# Predicting the response of a buried isotope marker

A thin layer of $^{74}$Ge lies inside a $^{70}$Ge crystal and is annealed at 600 °C. Its depth profile is measured before and after. You will change one condition at a time and predict the effect on the difference of the two measured variances.

## Premises and conventions

Let $c(x,t)$ be the marker concentration in excess of a uniform $^{74}$Ge background. The two isotopes share one diffusivity $D(t)$, which may vary in time but not with depth or composition. The excess vanishes well before either surface, so the depth axis is treated as an infinite line:

$$\frac{\partial c}{\partial t}=D(t)\,\frac{\partial^2 c}{\partial x^2},\qquad x\,c\to0,\quad x^2\,\frac{\partial c}{\partial x}\to0\quad\text{as }x\to\pm\infty .$$

Define the area, mean and variance by

$$N=\int c\,dx,\qquad \mu=\frac1N\int x\,c\,dx,\qquad \sigma^2=\frac1N\int (x-\mu)^2c\,dx .$$

**Stop and predict.** Does the growth rate of $\sigma^2$ depend on the shape of the marker?

Integrate by parts. The boundary terms vanish, so $N$ and $\mu$ stay constant, and

$$\frac{d\sigma^2}{dt}=\frac{D}{N}\int (x-\mu)^2\frac{\partial^2c}{\partial x^2}\,dx=\frac{2D}{N}\int c\,dx=2D(t).$$

The shape has dropped out.

The depth scan replaces $c$ by its convolution with a response $g(u)$ of unit area, mean $b$ and finite variance $\sigma_g^2$. A measured depth is $z=x+u$, so

$$z-(\mu+b)=(x-\mu)+(u-b).$$

On squaring and averaging, the cross term vanishes because each bracket has zero mean. Hence $\sigma_m^2=\sigma^2+\sigma_g^2$. If $g$ is the same in both scans, the difference of measured variances is

$$\Delta\equiv\sigma_{m,\text{after}}^2-\sigma_{m,\text{before}}^2=2\int D(t)\,dt .$$

## The reference case

Take a rectangular marker of thickness $w=$ 20 nm, a hold of $t=$ 36000 s and a response of standard deviation $\sigma_g=$ 3 nm. The crystal is a model with an assumed diffusivity $D_h=$ 2 × 10⁻¹⁷ cm²/s at the hold temperature $T_h$ and an assumed activation energy $E=$ 3.1 eV. All results below belong to this model.

With constant $D$,

$$\Delta_0=2D_ht,$$

which gives 144 nm². A rectangle has variance $w^2/12$, so the measured variance before annealing is $V_0=w^2/12+\sigma_g^2$. The measured standard deviation rises from 6.51 nm to 13.7 nm.

## Change 1: the hold lasts twice as long

**Stop and predict.** By what factor does $\Delta$ change? Does the final standard deviation change by the same factor?

**Reasoning.** The time integral of $D$ doubles, so $\Delta$ doubles. The final variance is $V_0+2\Delta_0$, which is less than $2(V_0+\Delta_0)$. The final standard deviation therefore grows by a factor below $\sqrt2$.

**Calculation.** The difference becomes 288 nm². The final standard deviation becomes 18.2 nm, which is 1.33 times its reference value.

## Change 2: the marker is twice as thick

**Stop and predict.** A thicker marker starts with a larger variance. Does $\Delta$ rise, fall or stay put?

**Reasoning.** The initial shape does not enter $2\int D\,dt$, so $\Delta$ stays put. The increase in standard deviation behaves differently:

$$\sqrt{V_0+\Delta}-\sqrt{V_0}=\frac{\Delta}{\sqrt{V_0+\Delta}+\sqrt{V_0}} .$$

A larger $V_0$ enlarges the denominator, so this increase shrinks.

**Calculation.** The difference of variances remains 144 nm², while the increase in standard deviation falls from 7.14 nm to 4.99 nm.

Marker thickness $w$ runs along the horizontal axis, and the curves give the measured standard deviation before and after annealing for $t=$ 36000 s, $D_h=$ 2 × 10⁻¹⁷ cm²/s and $\sigma_g=$ 3 nm. The gap between them narrows as the marker thickens, although the difference of their squares is 144 nm² at every thickness.

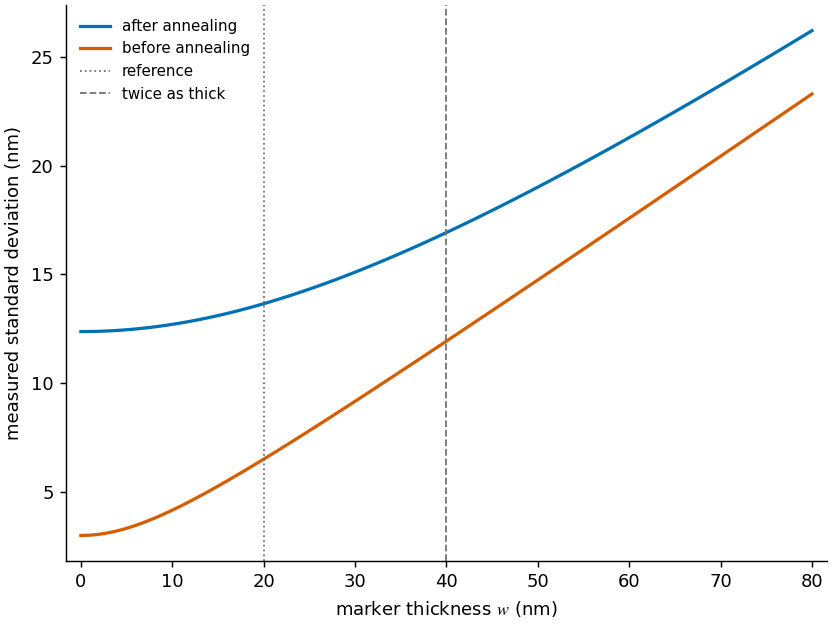

## Change 3: the hold is hotter by 20 K

Let the model diffusivity follow the Arrhenius law

$$D(T)=D_h\exp\!\left[-\frac{E}{k}\left(\frac1T-\frac1{T_h}\right)\right],$$

with Boltzmann constant $k$ and absolute temperatures, whose values in kelvin are the Celsius values plus 273.15.

**Stop and predict.** The absolute temperature rises by 2.29 %. Is the relative rise of $\Delta$ smaller or larger than that?

**Reasoning.** Write $T'=T_h+\delta T$. The ratio of diffusivities is $e^{q}$ with

$$q=\frac{E}{kT_h}\,\frac{\delta T}{T'} .$$

The first factor is 41.2, so the small relative change in temperature is strongly amplified. Because $e^q>1+q$ for $q>0$, the relative rise of $\Delta$ exceeds $q=$ 0.923.

**Calculation.** The factor $e^q$ is 2.52, and $\Delta$ becomes 362 nm².

## Change 4: the depth response is twice as wide

**Stop and predict.** Consider two cases. First, $\sigma_g$ doubles in both scans. Second, it doubles in the final scan alone. What happens to $\Delta$ in each?

**Reasoning.** In the first case both measured variances gain the same amount, and $\Delta$ is unchanged. In the second case the cancellation is incomplete. The final variance contains $4\sigma_g^2$ and the initial one $\sigma_g^2$, so $\Delta$ gains $3\sigma_g^2$ although the atoms have moved no farther.

**Calculation.** The first case leaves 144 nm². The second gives 171 nm². Dividing this by $2t$ yields an apparent diffusivity of 2.38 × 10⁻¹⁷ cm²/s, which is 18.8 % above $D_h$.

## Change 5: a slow cooling ramp follows the hold

After the full hold, the crystal cools to $T_c$, corresponding to 500 °C, in $t_r=$ 3600 s. During the ramp, $1/T$ rises linearly with time.

**Stop and predict.** The ramp adds 10 % to the annealing time. Does it add the same percentage to $\Delta$?

**Reasoning.** During the ramp $D$ is positive but falls below $D_h$. The addition is therefore positive and smaller than $2D_ht_r$, so its percentage is smaller than that of the time.

**Calculation.** Since $1/T$ is linear in the ramp time $s$, the diffusivity falls exponentially:

$$D(s)=D_he^{-\lambda s/t_r},\qquad \lambda=\frac Ek\left(\frac1{T_c}-\frac1{T_h}\right).$$

Integration gives the added variance

$$2\int_0^{t_r}D(s)\,ds=2D_ht_r\,\frac{1-e^{-\lambda}}{\lambda}.$$

Here $\lambda=$ 5.33, and the ramp adds 2.69 nm², or 1.87 % of $\Delta_0$.

## Check your predictions

| Condition changed | $\Delta$ in nm² | Ratio to $\Delta_0$ |
|---|---:|---:|
| Reference case | 144 | 1 |
| Hold time doubled | 288 | 2 |
| Marker thickness doubled | 144 | 1 |
| Hold hotter by 20 K | 362 | 2.52 |
| Response doubled in both scans | 144 | 1 |
| Response doubled in final scan | 171 | 1.19 |
| Cooling ramp added | 147 | 1.02 |

Two questions sort these cases: did the time integral of $D$ change, and did the response change between the scans? If both answers are no, $\Delta$ is unchanged under the stated premises.